\section*{Escape of an electron from a pocket under a misaligned pinning implant}

\subsection*{Problem}

In a model pinned-photodiode pixel, a misaligned pinning implant leaves a pocket of depth $B=150$~meV on the path from the photodiode to the drain, the floating diffusion. Let $x$ point toward the drain, let $q$ be the elementary charge and $k$ Boltzmann's constant, and let $U(x)$ be the potential energy of an electron while the transfer gate is on. Assume the static profile
\begin{equation}
U(x)=B\left[3\left(\frac{x}{L}\right)^2-2\left(\frac{x}{L}\right)^3\right],\qquad x\le x_d ,
\label{eq:profile}
\end{equation}
with an assumed distance $L=400$~nm between the pocket bottom at $x=0$ and the barrier top at $x=L$. The rise of $U$ for $x<0$ closes the photodiode side. The drain absorbs the electron on its first arrival at the assumed position $x_d=800$~nm.

The electron starts at $x=0$ and does not alter $U$. Its motion is one-dimensional and overdamped, with an assumed mobility $\mu_n=400\ \mathrm{cm^2/(V\,s)}$ that is independent of position, field and temperature. The temperature is $T=300$~K. All numerical results belong to this model.

\begin{enumerate}
\item[(a)] Derive the mean time $\tau$ to reach the drain from a smooth pocket with $B\gg kT$ and curvatures $U''(0)=a>0$ and $U''(L)=-b<0$.
\item[(b)] Evaluate the result for the profile \eqref{eq:profile}.
\item[(c)] Find the first correction in $kT/B$ for this profile, and compare with numerical integration.
\item[(d)] The gate stays on for $t_p=50$~ns. At $300$~K and at $250$~K, find the probability that the electron is left behind, and the pulse length that lowers it to $P_*=0.001$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The escape time}

In this part $U$ is any smooth profile that falls monotonically to $U(0)=0$, rises monotonically to $U(L)=B$, and then falls monotonically up to $x_d$, with $e^{-U/kT}$ integrable on the left.

Let $p(x)$ be the number of electrons per unit length in an ensemble of noninteracting electrons. The drift velocity is $-\mu_nU'/q$, and the Einstein relation for nondegenerate carriers gives the diffusion coefficient $D=\mu_nkT/q$. The particle flux toward the drain is therefore
\begin{equation}
j=-D\left(\frac{dp}{dx}+\frac{U'}{kT}\,p\right)
=-D\,e^{-U/kT}\frac{d}{dx}\left(p\,e^{U/kT}\right).
\label{eq:flux}
\end{equation}
Imagine supplying electrons at $x=0$ at a constant rate $J$. In the steady state the number present is the supply rate times the mean residence time (Little's law), so $N=J\tau$. Finding $p$ and integrating it will give $\tau$.

\paragraph{Predict.} What is the steady flux on each side of the source?

\medskip
Nothing leaves on the closed side, so $j=0$ for $x<0$. Every electron supplied ends in the drain, so $j=J$ for $0<x<x_d$. Integrating \eqref{eq:flux} from $x$ to $x_d$, with the absorbing condition $p(x_d)=0$, gives
\begin{equation}
p(x)=\frac{J}{D}\,e^{-U(x)/kT}\int_{\max(x,0)}^{x_d}e^{U(y)/kT}\,dy .
\end{equation}
Integrate over $x$, divide by $J$, and exchange the order of integration:
\begin{equation}
\tau=\frac{1}{D}\int_0^{x_d}dy\int_{-\infty}^{y}dx\,
\exp\left[\frac{U(y)-U(x)}{kT}\right].
\label{eq:double}
\end{equation}
No condition on $B/kT$ has been used so far.

\paragraph{Predict.} Which pair of points $(x,y)$ dominates this integral when $B\gg kT$?

\medskip
For $x>L$, the order $x<y$ puts both points on the downhill side, and the exponent is not positive. For $x\le L$ we have $U(x)\ge0$ and $U(y)\le B$. The exponent thus has its maximum $B/kT$ at $x=0$, $y=L$, inside the region of integration. Near this point
\begin{equation}
U(y)-U(x)\simeq B-\tfrac12ax^2-\tfrac12b\,(y-L)^2 .
\end{equation}
The integrand is a product of two Gaussians of widths $\sigma_a=\sqrt{kT/a}$ and $\sigma_b=\sqrt{kT/b}$. For a profile of fixed shape both widths shrink as $\sqrt{kT/B}$. Provided that $x_d-L\gg\sigma_b$, Laplace's method lets us extend both integrals over the whole line:
\begin{equation}
\tau\simeq\tau_K=\frac{e^{B/kT}}{D}\sqrt{\frac{2\pi kT}{a}}\sqrt{\frac{2\pi kT}{b}}
=\frac{2\pi kT}{D\sqrt{ab}}\,e^{B/kT}.
\label{eq:kramers}
\end{equation}
This is Kramers' overdamped escape time. The curvatures are energies per length squared, so $kT/\sqrt{ab}$ is an area, and division by $D$ leaves a time.

\paragraph{Predict.} Would the result change if the electron were absorbed at the barrier top?

\medskip
With $x_d=L$ the integral over $y$ covers half of its Gaussian, and the leading term becomes $\tau_K/2$. Reaching the top takes, to this order, half as long on average as reaching the drain.

\subsubsection*{(b) The numbers}

The profile \eqref{eq:profile} has $U''=(6B/L^2)(1-2x/L)$. Hence
\begin{align}
a=b&=\frac{6B}{L^2}=\frac{6\times 0.150\ \mathrm{eV}}{(0.400\ \mu\mathrm{m})^2}
=5.625\ \mathrm{eV}/\mu\mathrm{m}^2,\\
kT&=0.02585\ \mathrm{eV},\qquad \lambda\equiv\frac{B}{kT}=5.802,\\
D&=400\ \frac{\mathrm{cm^2}}{\mathrm{V\,s}}\times 0.02585\ \mathrm{V}
=1.034\ \mu\mathrm{m}^2/\mathrm{ns}.
\end{align}
The Gaussian widths are $\sigma_a=\sigma_b=67.8$~nm, which places the drain $5.9$ widths beyond the top. Equation \eqref{eq:kramers} gives
\begin{equation}
\begin{split}
\tau_K&=\frac{2\pi\times 0.02585\ \mathrm{eV}}
{(1.034\ \mu\mathrm{m}^2/\mathrm{ns})(5.625\ \mathrm{eV}/\mu\mathrm{m}^2)}\;e^{\lambda}\\
&=27.9\ \mathrm{ps}\times 331=9.24\ \mathrm{ns}.
\end{split}
\end{equation}

\subsubsection*{(c) The first correction}

Put $x=Ls$ and $y=L(1+r)$. For the profile \eqref{eq:profile} the exponent in \eqref{eq:double} becomes
\begin{equation}
\frac{U(y)-U(x)}{kT}=\lambda-3\lambda s^2+2\lambda s^3-3\lambda r^2-2\lambda r^3 .
\end{equation}

\paragraph{Predict.} The cubic terms are odd. Do they lengthen the escape time, shorten it, or drop out?

\medskip
Expand $e^{2\lambda s^3}=1+2\lambda s^3+2\lambda^2s^6+\cdots$ and average over the Gaussian in $s$, whose variance is $1/(6\lambda)$. The odd term vanishes, but the next one is positive:
\begin{equation}
2\lambda^2\langle s^6\rangle=2\lambda^2\,\frac{15}{(6\lambda)^3}=\frac{5}{36\lambda}.
\end{equation}
The integral over $r$ supplies the same amount, so the escape time is lengthened. To first order in $1/\lambda$ it is
\begin{equation}
\tau_1=\tau_K\left(1+\frac{5}{18}\,\frac{kT}{B}\right)=9.69\ \mathrm{ns}.
\end{equation}
Numerical integration of \eqref{eq:double} gives $\tau=9.82$~ns. The leading formula lies $5.9$\% below this value, and the corrected one $1.4$\% below it.

\subsubsection*{(d) The electron left behind}

Near the bottom the drift velocity is $-\mu_nax/q$, so a displacement relaxes with the time constant $t_r=q/(\mu_na)=4.44$~ps. Since $t_r\ll\tau$, we adopt the premise that the electron loses memory of its starting point before it escapes, and has a constant escape probability per unit time. That rate must be $1/\tau$ to reproduce the mean time. The probability $P$ of remaining then obeys $dP/dt=-P/\tau$ with $P(0)=1$, so
\begin{equation}
P(t_p)=e^{-t_p/\tau},\qquad t_*=\tau\ln\frac{1}{P_*},
\label{eq:lag}
\end{equation}
where $t_*$ is the pulse length at which $P=P_*$.

\paragraph{Predict.} Equation \eqref{eq:kramers} has $kT$ in its prefactor and in its exponent. Do the two compete when the pixel is cooled?

\medskip
At fixed mobility they do not, because $D$ is also proportional to $T$. Inserting $D$ and the curvatures gives
\begin{equation}
\tau_K=\frac{2\pi q}{\mu_n\sqrt{ab}}\,e^{B/kT}=\frac{\pi qL^2}{3\mu_nB}\,e^{B/kT}.
\end{equation}
Cooling from $300$~K to $250$~K acts through the exponential and multiplies $\tau_K$ by $3.19$. The table lists both temperatures, with \eqref{eq:lag} evaluated for the numerically integrated $\tau$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $B/kT$ & $\tau_K$ (ns) & $\tau$ (ns) & $P(t_p)$ (\%) & $t_*$ (ns)\\
\hline
300 & 5.80 & 9.24 & 9.82 & 0.62 & 67.8\\
250 & 6.96 & 29.5 & 31.0 & 20 & 214\\
\hline
\end{tabular}
\end{center}

The $50$~ns pulse misses the target $P_*=0.001$ at both temperatures. To meet it, the model pixel with its $150$~meV pocket needs a pulse of $67.8$~ns at $300$~K and of $214$~ns at $250$~K.

The pocket depth $B$ is varied in the figure, which shows the pulse length $t_*$ needed for $P_*=0.001$ at both temperatures, from the numerically integrated $\tau$ with $L=400$~nm, $x_d=800$~nm and $\mu_n$ held fixed. The required pulse grows almost exponentially with $B$, and more steeply in the colder pixel. Each curve crosses the line $t_p=50$~ns at the deepest pocket for which this pulse meets the target; that depth lies below 150~meV at both temperatures and is smaller at 250~K.

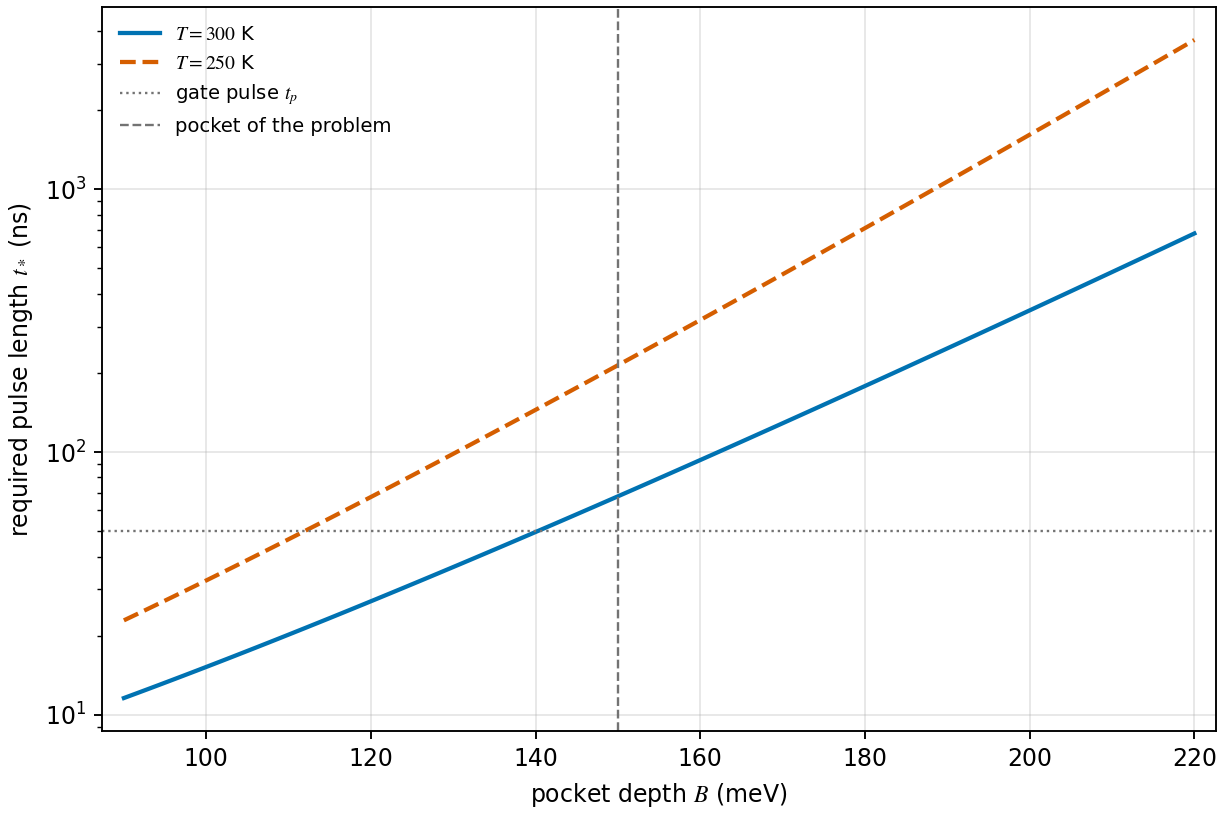

